# How can a robust density fit make electron repulsion attractive?

Dunlap's robust formula replaces a two-electron integral $(ab|cd)$ by

$$(\widetilde{ab}|cd)+(ab|\widetilde{cd})-(\widetilde{ab}|\widetilde{cd}),$$

where a tilde marks a fitted orbital product. I want to fit each product with auxiliary functions from its own neighbourhood, using the attenuated metric $\operatorname{erfc}(\omega r)/r$, for a chain of water molecules adsorbed on a gate oxide. Why is the error of this formula of second order? And since the Coulomb kernel is positive, how could such errors produce a negative repulsion energy and a collapse of the self-consistent field (SCF)?

## Answer

The error of the robust formula is minus the Coulomb interaction of two fit residuals. It is therefore of second order, and it lowers the self-repulsion of every density whose residual is not zero. The eight problems below derive this, find when the lowered value becomes negative, and evaluate it for a model chain.

**Conventions.** Units are Hartree atomic units. The $n$ basis functions $\chi_a$ are real, linearly independent Gaussians, and so are the auxiliary functions $\eta_P$. An index $I=(ab)$ with $a\le b$ labels the pair density $\rho_I=\chi_a\chi_b$. For real functions define

$$(f_1|f_2)_\omega=\iint f_1(\mathbf r)\,\frac{\operatorname{erfc}(\omega|\mathbf r-\mathbf r'|)}{|\mathbf r-\mathbf r'|}\,f_2(\mathbf r')\,d^3r\,d^3r'.$$

A bracket without a subscript has $\omega=0$ and is the Coulomb integral. Each pair has a set $\mathcal D_I$ of auxiliary functions, its domain. Its fit and residual are

$$\tilde\rho_I=\sum_{P\in\mathcal D_I}C_{PI}\,\eta_P,\qquad \delta_I=\rho_I-\tilde\rho_I .$$

For a real vector $x$, write $\rho_x=\sum_I x_I\rho_I$, and likewise $\tilde\rho_x$ and $\delta_x$. Thus $\tilde\rho_x$ is a sum of separate pair fits.

### Problem 1. Positive kernels and the fit equations

*Show that the bracket is an inner product for every $\omega\ge0$, and find the fit that minimises $(\delta_I|\delta_I)_\omega$.*

**Solution.** For $\omega>0$, one integration by parts gives the Fourier transform of the kernel:

$$\hat w(k)=\frac{4\pi}{k}\int_0^\infty\operatorname{erfc}(\omega r)\sin kr\,dr=\frac{4\pi}{k^2}\left(1-e^{-k^2/4\omega^2}\right).\tag{1}$$

For $\omega=0$ the transform is $4\pi/k^2$. Both are positive, so Parseval's theorem gives

$$(f|f)_\omega=\int\frac{d^3k}{(2\pi)^3}\,\hat w(k)\,|\hat f(\mathbf k)|^2>0\quad\text{for }f\neq0 .$$

Consequently any matrix of mutual brackets of a set of functions, a Gram matrix, is positive semidefinite. In particular the true integral matrix $V_{IK}=(\rho_I|\rho_K)$ obeys $x^TVx=(\rho_x|\rho_x)\ge0$.

Setting the derivatives of $(\delta_I|\delta_I)_\omega$ with respect to $C_{PI}$ to zero gives

$$\sum_{Q\in\mathcal D_I}(\eta_P|\eta_Q)_\omega\,C_{QI}=(\eta_P|\rho_I)_\omega,\qquad P\in\mathcal D_I.\tag{2}$$

The matrix on the left is positive definite, so the solution is unique and is a minimum. Equation (2) says that $(\eta_P|\delta_I)_\omega=0$: the residual is orthogonal to the functions of its own domain, in the metric of the fit.

### Problem 2. The error of the robust formula

*For arbitrary coefficients $C_{PI}$, find the error of*

$$V^{\mathrm R}_{IK}=(\tilde\rho_I|\rho_K)+(\rho_I|\tilde\rho_K)-(\tilde\rho_I|\tilde\rho_K),$$

*and compare it with that of the plain approximation $\tilde V_{IK}=(\tilde\rho_I|\tilde\rho_K)$.*

**Solution.** Expand the interaction of two residuals:

$$(\delta_I|\delta_K)=(\rho_I|\rho_K)-(\tilde\rho_I|\rho_K)-(\rho_I|\tilde\rho_K)+(\tilde\rho_I|\tilde\rho_K).$$

The last three terms add up to $-V^{\mathrm R}_{IK}$. In orbital indices,

$$\boxed{(\widetilde{ab}|cd)+(ab|\widetilde{cd})-(\widetilde{ab}|\widetilde{cd})=(ab|cd)-(\delta_{ab}|\delta_{cd})}\tag{3}$$

or $V^{\mathrm R}=V-D$ with $D_{IK}=(\delta_I|\delta_K)$. Equation (2) was not used, so this holds for any metric and any domains. The error is bilinear in the residuals, and the Cauchy–Schwarz inequality bounds it:

$$|V^{\mathrm R}_{IK}-V_{IK}|\le\sqrt{D_{II}D_{KK}}.\tag{4}$$

For the comparison put $L_{IK}=(\tilde\rho_I|\delta_K)$ and insert $\rho=\tilde\rho+\delta$:

$$V=\tilde V+L+L^T+D,\qquad V^{\mathrm R}=\tilde V+L+L^T.\tag{5}$$

The plain matrix $\tilde V$ is a Gram matrix, but its error contains $L+L^T$, which is linear in the residuals. The robust matrix removes that term and is the difference of the two positive semidefinite matrices $V$ and $D$. Its quadratic form is

$$x^TV^{\mathrm R}x=(\rho_x|\rho_x)-(\delta_x|\delta_x).\tag{6}$$

Hence $V^{\mathrm R}$ has a negative eigenvalue if and only if some combination of pairs has a residual whose Coulomb norm exceeds that of the combination itself.

### Problem 3. One domain for all pairs

*Let all pairs share one domain. Decide whether $V^{\mathrm R}$ is positive semidefinite, first for $\omega=0$ and then for $\omega>0$.*

**Solution.** For $\omega=0$, equation (2) makes every residual Coulomb-orthogonal to every auxiliary function, and so to every fit. Then $L=0$, and (5) gives $V^{\mathrm R}=\tilde V$, which is positive semidefinite. Its rank is at most the number of auxiliary functions.

For $\omega>0$ the orthogonality holds in the attenuated metric, which does not force $L$ to vanish. If the pairs outnumber the auxiliary functions, there is a vector $x\ne0$ with $\tilde\rho_x=0$. The definition of $V^{\mathrm R}$ then gives, for any vector $y$,

$$x^TV^{\mathrm R}x=0,\qquad y^TV^{\mathrm R}x=(\tilde\rho_y|\rho_x)\equiv\beta ,$$

and therefore

$$(x+ty)^TV^{\mathrm R}(x+ty)=2t\beta+t^2\,y^TV^{\mathrm R}y .$$

If $\beta\neq0$ for some $y$, this is negative for small $t$ of the sign opposite to $\beta$. An attenuated metric can thus remove positivity even with a common domain.

### Problem 4. Pair-dependent domains

*Suppose that the pair densities are linearly dependent, so that $\rho_x=0$ for some $x\neq0$. Compare a common domain with pair-dependent domains.*

**Solution.** With a common domain, (2) applies one and the same linear map to every pair density. Then $\rho_x=0$ implies $\tilde\rho_x=0$ and $\delta_x=0$, and the form (6) vanishes, as the true one does.

With pair-dependent domains, different terms of $\rho_x$ pass through different linear maps, and their fits need not cancel. The residual is $\delta_x=-\tilde\rho_x$, so (6) and the Rayleigh principle give for the lowest eigenvalue

$$\lambda_{\min}(V^{\mathrm R})\le\frac{x^TV^{\mathrm R}x}{x^Tx}=-\frac{(\tilde\rho_x|\tilde\rho_x)}{x^Tx}.\tag{7}$$

Any nonzero $\tilde\rho_x$, however small, makes this eigenvalue negative. The argument holds in every metric, the Coulomb metric included.

For fixed domains the integrals and the fit coefficients depend continuously on the positions and exponents of the Gaussians. The negative eigenvalue therefore survives sufficiently small changes that turn the linear dependence into a near dependence.

### Problem 5. The SCF energy

*Find the error of the closed-shell Hartree–Fock energy when $V^{\mathrm R}$ supplies both Coulomb and exchange integrals. For two electrons, give a condition for collapse.*

**Solution.** Take real orthonormal orbitals $\phi_i=\sum_a c_{ai}\chi_a$ and a one-electron operator $h$. The energy is

$$E=2\sum_i h_{ii}+\sum_{ij}\left[2(ii|jj)-(ij|ij)\right].$$

Define $\delta_{ij}=\sum_{a,b}c_{ai}c_{bj}\delta_{ab}$, summed over all $a$ and $b$ with $\delta_{ba}=\delta_{ab}$, and $\delta_\Sigma=\sum_i\delta_{ii}$. Equation (3) gives

$$E^{\mathrm R}-E=-2(\delta_\Sigma|\delta_\Sigma)+\sum_{ij}(\delta_{ij}|\delta_{ij}).\tag{8}$$

The Coulomb error lowers the energy and the exchange error raises it. For two electrons in one orbital $\phi=\sum_a c_a\chi_a$, exchange cancels half of the Coulomb error, leaving

$$E^{\mathrm R}[\phi]=2h_{\phi\phi}+J^{\mathrm R},\qquad J^{\mathrm R}=x^TV^{\mathrm R}x=J-(\delta_x|\delta_x).\tag{9}$$

Here $J=(\phi^2|\phi^2)$ is the true repulsion, $x_{aa}=c_a^2$, and $x_{ab}=2c_ac_b$ for $a<b$. The electrons attract each other when $J^{\mathrm R}<0$. This requires a negative eigenvalue of $V^{\mathrm R}$, and in addition a negative direction $x$ of this product form.

Let $\sigma$ be the smallest eigenvalue of the overlap matrix $S$. Normalisation gives $\sum_a c_a^2\le1/\sigma$, so $\sum_I|x_I|=(\sum_a|c_a|)^2\le n/\sigma$. The triangle inequality for $\delta_x$ then yields

$$0\le J-J^{\mathrm R}\le\frac{n^2}{\sigma^2}\max_I D_{II}.\tag{10}$$

A small $\sigma$ leaves room for a large amplification of the integral errors. In a fixed basis, however, the normalised orbitals form a compact set, and $E^{\mathrm R}$ attains a finite minimum. The minimiser is a stationary point and solves the SCF equations built from $V^{\mathrm R}$.

Let $\varepsilon_0$ be the lowest eigenvalue of $h$ in the basis. Since $J>0$, every true energy exceeds $2\varepsilon_0$. Define **collapse** as the existence of an SCF solution below $2\varepsilon_0$, the ground-state energy of two electrons that do not interact. By (9), it is sufficient that one trial orbital satisfy

$$J^{\mathrm R}<-2\,(h_{\phi\phi}-\varepsilon_0).\tag{11}$$

### Problem 6. Local erfc fits in a model water chain

*Place three molecules, numbered 1 to 3, on a line with spacing $R$; the oxide serves to fix their positions. Represent each by one diffuse function*

$$\chi_a=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_a|^2}.$$

*Give each molecule the auxiliary function $g_a=\chi_a^2$, and let the domain of a pair consist of the auxiliary functions of its own molecules. Find the fits and their errors.*

*The assumed parameters are $R$ = 5 bohr, $\alpha$ = 0.01 bohr⁻² and $\omega$ = 0.3 bohr⁻¹. All numbers below belong to this model.*

**Solution.** Each $g_a$ is a Gaussian of unit charge and exponent $2\alpha$. For two molecules a distance $\ell$ apart, the Gaussian product rule gives

$$\chi_a\chi_b=S_{ab}\,g_{ab},\qquad S_{ab}=e^{-\alpha\ell^2/2},$$

where $g_{ab}$ is the same unit Gaussian centred at the midpoint. With $s=e^{-\alpha R^2/2}$ = 0.882, the overlaps are $S_{12}=S_{23}=s$ and $S_{13}=s^4$.

The Fourier transform of a unit Gaussian has modulus $e^{-k^2/8\alpha}$. By (1), two of them a distance $\ell$ apart have the bracket

$$m(\ell)=\frac2\pi\int_0^\infty e^{-k^2/4\alpha}\left(1-e^{-k^2/4\omega^2}\right)\frac{\sin k\ell}{k\ell}\,dk=\frac{\operatorname{erf}(\sqrt\alpha\,\ell)-\operatorname{erf}(\mu\ell)}{\ell},$$

with $\mu=\omega\sqrt{\alpha/(\alpha+\omega^2)}$ and $m(0)=2(\sqrt\alpha-\mu)/\sqrt\pi$. Their Coulomb integral is the case $\mu=0$:

$$v(\ell)=\frac{\operatorname{erf}(\sqrt\alpha\,\ell)}{\ell},\qquad v(0)=2\sqrt{\alpha/\pi}.$$

An on-site product is its own auxiliary function and has zero residual. For $a\neq b$, symmetry makes the two coefficients equal, and (2) reduces to $[m(0)+m(\ell)]\,C=S_{ab}\,m(\ell/2)$. Hence

$$\tilde\rho_{ab}=\tfrac12S_{ab}\,\gamma(\ell)\,(g_a+g_b),\qquad\gamma(\ell)=\frac{2m(\ell/2)}{m(0)+m(\ell)}.\tag{12}$$

The self-energy of the residual is $(\delta_{ab}|\delta_{ab})=S_{ab}^2\,\Delta(\ell)$, with

$$\Delta(\ell)=v(0)-2\gamma(\ell)\,v(\ell/2)+\tfrac12\gamma(\ell)^2\,[v(0)+v(\ell)].\tag{13}$$

The model has $\gamma_1\equiv\gamma(R)$ = 1.054 and $\gamma_2\equiv\gamma(2R)$ = 1.137. The residual self-energy is 2.63 × 10⁻⁴ hartree for a neighbouring pair and 0.00130 hartree for the pair of end molecules. By (4), no integral is in error by more than the latter value.

### Problem 7. A negative eigenvalue in the chain

*Show that the $6\times6$ matrix $V^{\mathrm R}$ of this chain has a negative eigenvalue for every $\omega\ge0$.*

**Solution.** The midpoint of molecules 1 and 3 is the position of molecule 2, so $g_{13}=g_2$ and

$$\chi_1\chi_3-s^4\chi_2^2=0 .$$

This is the dependence of Problem 4, with $x_{13}=1$, $x_{22}=-s^4$ and all other entries zero. The product $\chi_2^2$ is fitted with $g_2$. The product $\chi_1\chi_3$ has the same shape and position, but its domain contains $g_1$ and $g_3$ and lacks $g_2$. The fits leave

$$\tilde\rho_x=s^4\left[\tfrac12\gamma_2\,(g_1+g_3)-g_2\right].$$

Gaussians of equal exponent at distinct centres are linearly independent, so this function is nonzero whatever the value of $\gamma_2$. Its self-energy is $s^8\Delta(2R)$, and (7) becomes

$$\lambda_{\min}\le-\frac{s^8\,\Delta(2R)}{1+s^8}<0.\tag{14}$$

For the assumed parameters the bound is −9.48 × 10⁻⁴ hartree. Diagonalising the matrix in the six products $\chi_a\chi_b$ gives $\lambda_{\min}$ = −0.00104 hartree.

### Problem 8. Attraction and collapse in the chain

*Put two electrons into the diffuse functions. Represent the rest of the system by an assumed constant potential, taken as zero, so that $h=-\tfrac12\nabla^2$. Test condition (11) with*

$$\phi=\frac{\chi_1-2s\chi_2+\chi_3}{\sqrt N}.$$

**Solution.** Normalisation requires $N=2+2s^4-4s^2=2(1-s^2)^2$, which is 0.0979. The true density is

$$\phi^2=\frac{g_1+g_3+(4s^2+2s^4)\,g_2-4s^2(g_{12}+g_{23})}{N}.$$

Summing $v$ over all pairs of these five Gaussians, with their weights, gives $J$ = 0.0809 hartree.

Replacing each product by its fit (12) gives $\tilde\rho_x=u_1(g_1+g_3)+u_2\,g_2$, where

$$u_1=\frac{1-2s^2\gamma_1+s^4\gamma_2}{N},\qquad u_2=\frac{4s^2(1-\gamma_1)}{N}.$$

The fitted density has the charge $q=2u_1+u_2$, while the true density has charge 1. The Coulomb integrals $U_a=(g_a|\phi^2)$ are

$$U_1=U_3=\frac{v(0)+v(2R)+(4s^2+2s^4)\,v(R)-4s^2\,[v(R/2)+v(3R/2)]}{N},$$

$$U_2=\frac{2v(R)+(4s^2+2s^4)\,v(0)-8s^2\,v(R/2)}{N}.$$

The robust repulsion $2(\tilde\rho_x|\phi^2)-(\tilde\rho_x|\tilde\rho_x)$ is then

$$J^{\mathrm R}=4u_1U_1+2u_2U_2-2u_1^2\,[v(0)+v(2R)]-4u_1u_2\,v(R)-u_2^2\,v(0).\tag{15}$$

The table evaluates this for the Coulomb metric, for a weaker assumed attenuation, and for the attenuation of Problem 6. Its last two rows use the common domain $g_1,g_2,g_3$ for all pairs, with coefficients from (2) and $J^{\mathrm R}$ from (9).

| Domains | $\omega$ (bohr⁻¹) | $\lambda_{\min}$ (hartree) | $q$ | $J^{\mathrm R}$ (hartree) |
|---|---|---|---|---|
| pair-dependent | 0 | −8.22 × 10⁻⁴ | 0.487 | 0.0584 |
| pair-dependent | 0.05 | −8.72 × 10⁻⁴ | 0.171 | 0.0242 |
| pair-dependent | 0.3 | −0.00104 | −0.718 | −0.190 |
| common | 0 | 0 | 0.921 | 0.0755 |
| common | 0.3 | −1.74 × 10⁻⁵ | 0.705 | 0.0710 |

All three local fits have a negative eigenvalue, as (14) requires. The common attenuated fit has one too, by the mechanism of Problem 3. In the first, second and last rows this orbital still has a positive repulsion, although the matrix is indefinite.

With pair-dependent domains, (15) passes through zero at $\omega$ = 0.0699 bohr⁻¹. In the third row the fitted charge is negative and **the two electrons attract each other**. There the error $J-J^{\mathrm R}$ is 0.271 hartree, or 209 times the largest error of a single integral. This amplification lies within the bound (10), since the smallest overlap eigenvalue is $\sigma$ = 0.0189.

It remains to compare the attraction with the kinetic energy that the orbital costs. Since $\nabla\chi_a=-2\alpha(\mathbf r-\mathbf R_a)\chi_a$, and a unit Gaussian has the mean square radius $3/(4\alpha)$,

$$h_{ab}=2\alpha^2S_{ab}\left(\frac{3}{4\alpha}-\frac{\ell^2}{4}\right)=\frac\alpha2\,(3-\alpha\ell^2)\,S_{ab}.$$

This gives $h_{\phi\phi}$ = 0.0326 hartree, and the lowest root of $\det(h-\varepsilon S)=0$ is $\varepsilon_0$ = 0.0125 hartree. Condition (11) asks for $J^{\mathrm R}$ below −0.0402 hartree, and the third row meets it.

The true energy of this orbital is 0.146 hartree. The robust local fit at $\omega$ = 0.3 bohr⁻¹ assigns it −0.125 hartree, whereas every true energy lies above $2\varepsilon_0$ = 0.0250 hartree. The minimum of $E^{\mathrm R}$ is at least as low as this trial value, so the fitted SCF equations have a collapsed solution.

The robust repulsion $J^{\mathrm R}$ of this orbital is plotted against the attenuation $\omega$ for both choices of domain, at fixed $R$ = 5 bohr and $\alpha$ = 0.01 bohr⁻². With the common domain it stays a little below the true $J$ over the whole range. With pair-dependent domains it falls as $\omega$ grows, turns attractive at $\omega$ = 0.0699 bohr⁻¹, and meets the collapse condition (11) beyond $\omega$ = 0.099 bohr⁻¹.

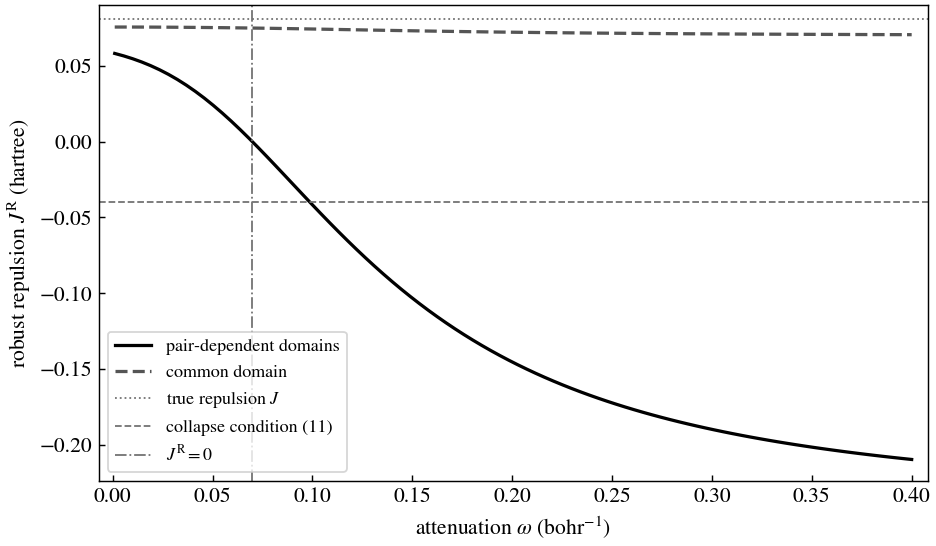

The result carries over to every longer chain with the same spacing. Each local fit depends on its own pair alone, so the same orbital on three consecutive molecules keeps the same negative $E^{\mathrm R}$, while the kinetic eigenvalue $\varepsilon_0$ stays positive. With a common domain and the Coulomb metric, by contrast, Problem 3 gives $J^{\mathrm R}\ge0$ for every orbital, so $E^{\mathrm R}\ge2\varepsilon_0$ and collapse is excluded.